# Appendix: Number of electric dipole lines in a transition array

## A.1 Premises and conventions

The array $4p^6 4d^3$ – $4p^5 4d^4$ of Sn$^{11+}$ joins a lower configuration ($i=1$) to an upper configuration ($i=2$). A level is a set of states that share one energy and one total angular momentum $J$, one state for each magnetic quantum number $M$ from $-J$ to $J$. A line is a pair of levels, one from each configuration, that the electric dipole rules for parity and $J$ allow:

$$|J_1-J_2|\le 1,\qquad J_1+J_2\ge 1 .$$

Every such pair counts once, whatever its strength, and no selection rule on $L$ or $S$ is imposed. The sums of the orbital quantum numbers $l$ over the electrons of the two configurations differ by one, so the parities are opposite and the parity rule holds for every pair. Both configurations have an odd number of electrons in open subshells. All $J$ are therefore half-integers, and the excluded pair $J_1=J_2=0$ does not occur.

Let $g_i$ be the number of states of configuration $i$, and let $P_i(M)$ be the number of them with magnetic quantum number $M$. By symmetry the mean of $M$ is zero. Its variance is $v_i$, with $M$ in units of $\hbar$.

**Number of states.** Filling spin-orbitals in all distinct ways gives

$$g_1=\binom{10}{3},\qquad g_2=\binom{6}{5}\binom{10}{4},$$

that is, $g_1$ = 120 and $g_2$ = 1260.

**Variances.** A subshell $l^N$ has $n=4l+2$ spin-orbitals with $m=m_l+m_s$. Averaged over them, $\langle m\rangle=0$ and

$$\langle m^2\rangle=\frac{l(l+1)}{3}+\frac14 .$$

Since all the $m$ add up to zero, two different spin-orbitals have the mean product $-\langle m^2\rangle/(n-1)$. The variance of the sum over $N$ occupied spin-orbitals is then

$$v(l^N)=N\langle m^2\rangle-\frac{N(N-1)}{n-1}\langle m^2\rangle=\frac{N(n-N)}{n-1}\,\langle m^2\rangle .$$

Closed subshells contribute nothing, and the variances of separate subshells add. Hence

$$v_1=v(d^3),\qquad v_2=v(p^5)+v(d^4),$$

that is, $v_1$ = 5.25 and $v_2$ = 6.92.

**Levels with a given $J$.** A level with angular momentum $J$ supplies one state to each $M$ from $-J$ to $J$. The number of levels with a given $J$ is therefore

$$N_i(J)=P_i(J)-P_i(J+1). \tag{A1}$$

The statistical model takes $P_i$ as a Gaussian,

$$P_i(M)=\frac{g_i}{\sqrt{2\pi v_i}}\,e^{-M^2/2v_i},$$

and replaces the difference in (A1) by minus the slope at the midpoint $x=J+\tfrac12$:

$$N_i(x)=\frac{g_i\,x}{\sqrt{2\pi}\,v_i^{3/2}}\,e^{-x^2/2v_i}. \tag{A2}$$

## A.2 An attempt that is wrong

**The following argument is wrong, and so is its result.**

Successive values of $J$ differ by one, so the total number of levels of a configuration is approximated by the integral of (A2):

$$N_i^{\rm tot}=\int_0^\infty N_i(x)\,dx=\frac{g_i}{\sqrt{2\pi v_i}}. \tag{W1}$$

This gives 20.9 lower levels and 191 upper levels. Each line joins a lower level to an upper level, so the number of lines is taken to be

$$L_{\rm wrong}=N_1^{\rm tot}N_2^{\rm tot}. \tag{W2}$$

Inserting (W1) leads to

$$L_{\rm wrong}=\frac{g_1g_2}{2\pi\sqrt{v_1v_2}}, \tag{W3}$$

which for the tin array is 3993 lines. **This number is wrong.**

## A.3 The symptom

The levels of highest $J$ give the error away. In $4d^3$ the largest possible $M$ is

$$\tfrac52+\tfrac32+\tfrac32=\tfrac{11}{2},$$

so no lower level has $J_1>11/2$. In $4p^5 4d^4$ the four $d$ electrons reach at most

$$\tfrac52+\tfrac32+\tfrac32+\tfrac12=6,$$

and the $p^5$ subshell adds at most $3/2$. The largest $M$ is thus $15/2$. Two spin-orbitals have $m=\tfrac12$ in the $d$ subshell, so two states have this $M$, and by (A1) there are two upper levels with $J_2=15/2$.

A dipole line from such a level needs a partner with $J_1\ge 13/2$. There is none, so these two levels have no line in the array. Equation (W2) nevertheless credits each of them with $N_1^{\rm tot}$ lines, that is, with 20.9.

## A.4 The faulty line

The faulty line is (W2). Equation (W1) follows from the model, but the product of the totals is

$$N_1^{\rm tot}N_2^{\rm tot}=\int_0^\infty\!\!\int_0^\infty N_1(x)\,N_2(y)\,dx\,dy ,$$

which counts every pair of levels, whatever the difference of their angular momenta. The rule $|J_1-J_2|\le1$ must act before the sum over $J$ is taken. Once the totals have been formed, the information on $J$ that the rule needs is gone.

## A.5 The mended derivation

For each $J$ of the lower configuration, the allowed partners have angular momentum $J-1$, $J$ or $J+1$:

$$L=\sum_J N_1(J)\,\bigl[N_2(J-1)+N_2(J)+N_2(J+1)\bigr]. \tag{A3}$$

At $J=\tfrac12$ the first term in the bracket is $N_2(-\tfrac12)=P_2(-\tfrac12)-P_2(\tfrac12)=0$, so the sum needs no special treatment at its lower end.

Two further approximations give the closed form. First, $N_2$ is taken to vary slowly over a unit step, so that the bracket becomes $3N_2(J)$. Second, the sum over $J$ becomes an integral over $x$. With (A2),

$$L\simeq 3\int_0^\infty N_1(x)N_2(x)\,dx
=\frac{3g_1g_2}{2\pi\,(v_1v_2)^{3/2}}\int_0^\infty x^2\exp\!\left[-\frac{x^2}{2}\,\frac{v_1+v_2}{v_1v_2}\right]dx .$$

The Gaussian integral is

$$\int_0^\infty x^2e^{-ax^2/2}\,dx=\sqrt{\frac{\pi}{2}}\;a^{-3/2},\qquad a=\frac{v_1+v_2}{v_1v_2}.$$

The factors $(v_1v_2)^{3/2}$ cancel, and $\sqrt{\pi/2}/(2\pi)=1/\sqrt{8\pi}$. The result is

$$\boxed{\,L\simeq\frac{3\,g_1g_2}{\sqrt{8\pi}\,(v_1+v_2)^{3/2}}\,} \tag{A4}$$

For the tin array $v_1+v_2$ = 12.2, and (A4) gives 2132 lines.

## A.6 A direct count

The same array can be counted without the Gaussian. Listing the occupations of the spin-orbitals by their $M$ gives $P_i(M)$, and (A1) then gives the number of levels for each $J$. The last column is the contribution of each lower $J$ to the sum (A3).

| $J$ | $N_1(J)$ | $N_2(J)$ | Lines from lower levels with this $J$ |
|---|---|---|---|
| 1/2 | 2 | 21 | 112 |
| 3/2 | 5 | 35 | 475 |
| 5/2 | 5 | 39 | 550 |
| 7/2 | 3 | 36 | 303 |
| 9/2 | 3 | 26 | 231 |
| 11/2 | 1 | 15 | 47 |
| 13/2 | 0 | 6 | 0 |
| 15/2 | 0 | 2 | 0 |
| Total | 19 | 180 | 1718 |

The direct count is 1718 lines, and (A4) lies 24.1 percent above it. Part of this difference comes from replacing the bracket in (A3) by $3N_2(J)$. To find that part, keep the steps $\pm1$ and write $w=v_1+v_2$. The overlap of the two Gaussians at a shift $d$ is

$$C(d)=\int_{-\infty}^{\infty}P_1(x)P_2(x+d)\,dx=\frac{g_1g_2}{\sqrt{2\pi w}}\,e^{-d^2/2w}.$$

Differentiating twice with respect to $d$ and integrating by parts gives

$$\int_{-\infty}^{\infty}P_1'(x)P_2'(x+d)\,dx=-C''(d)=\frac{C(d)}{w}\left(1-\frac{d^2}{w}\right).$$

Under $x\to-x$ the integrands for $d=1$ and $d=-1$ change into each other. Their two integrals over positive $x$ therefore add up to $-C''(1)$, while the term with $d=0$ contributes $-C''(0)/2$. Together,

$$L_{\pm1}=\frac{g_1g_2}{\sqrt{8\pi}\,w^{3/2}}\left[1+2\left(1-\frac1w\right)e^{-1/2w}\right]. \tag{A5}$$

For $w\to\infty$ the bracket tends to 3 and (A4) returns. For the tin array (A5) gives 1963 lines, which is 14.2 percent above the direct count. Summing the level numbers (A2) over the discrete values of $J$ in (A3) gives the same value to within one part in a million. What remains thus stems from (A2), where a Gaussian stands for $P_i$ and a slope for a difference.

## A.7 Size of the error

Dividing (W3) by (A4) compares the wrong result with the closed form:

$$\frac{L_{\rm wrong}}{L}=\frac13\sqrt{\frac2\pi}\;\frac{(v_1+v_2)^{3/2}}{\sqrt{v_1v_2}}. \tag{A6}$$

The numbers of states cancel, so the ratio depends on the two variances alone. For the Sn$^{11+}$ array the factor is 1.87: the wrong attempt gives 3993 lines instead of 2132, an excess of 87.3 percent.

The direct count shows the same slip without the statistical approximations. The product of the level totals is 3420 pairs, of which 1718 obey the $J$ rule. The factor is then 1.99.

The number of lines per upper level is plotted against $J_2$ for the Sn$^{11+}$ array, with the direct count as points and $3N_1$ from (A2), taken at $x=J_2+\tfrac12$ with $g_1$ = 120 and $v_1$ = 5.25, as a curve. The wrong attempt credits every upper level with the same 20.9 lines, whereas the direct count stays below this value throughout and falls to zero at $J_2=15/2$. The curve shares this decline at large $J_2$, but lies above the points up to $J_2=5/2$.

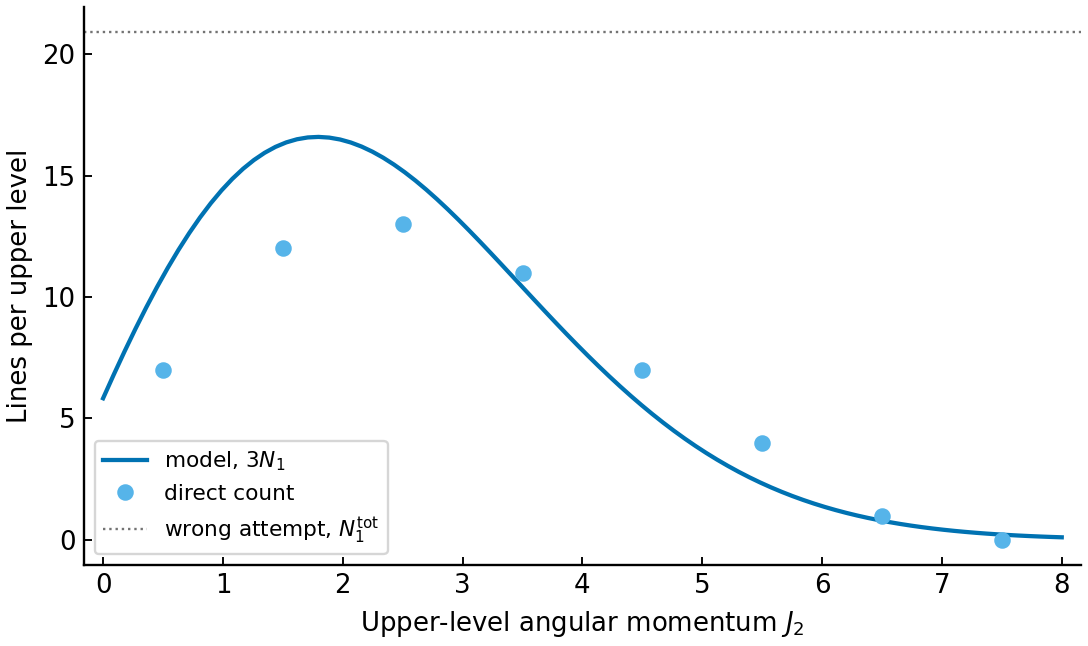

For equal variances $v_1=v_2=v$, (A6) reduces to

$$\frac{L_{\rm wrong}}{L}=\frac43\sqrt{\frac{v}{\pi}} .$$

The ratio therefore grows as the square root of the variance.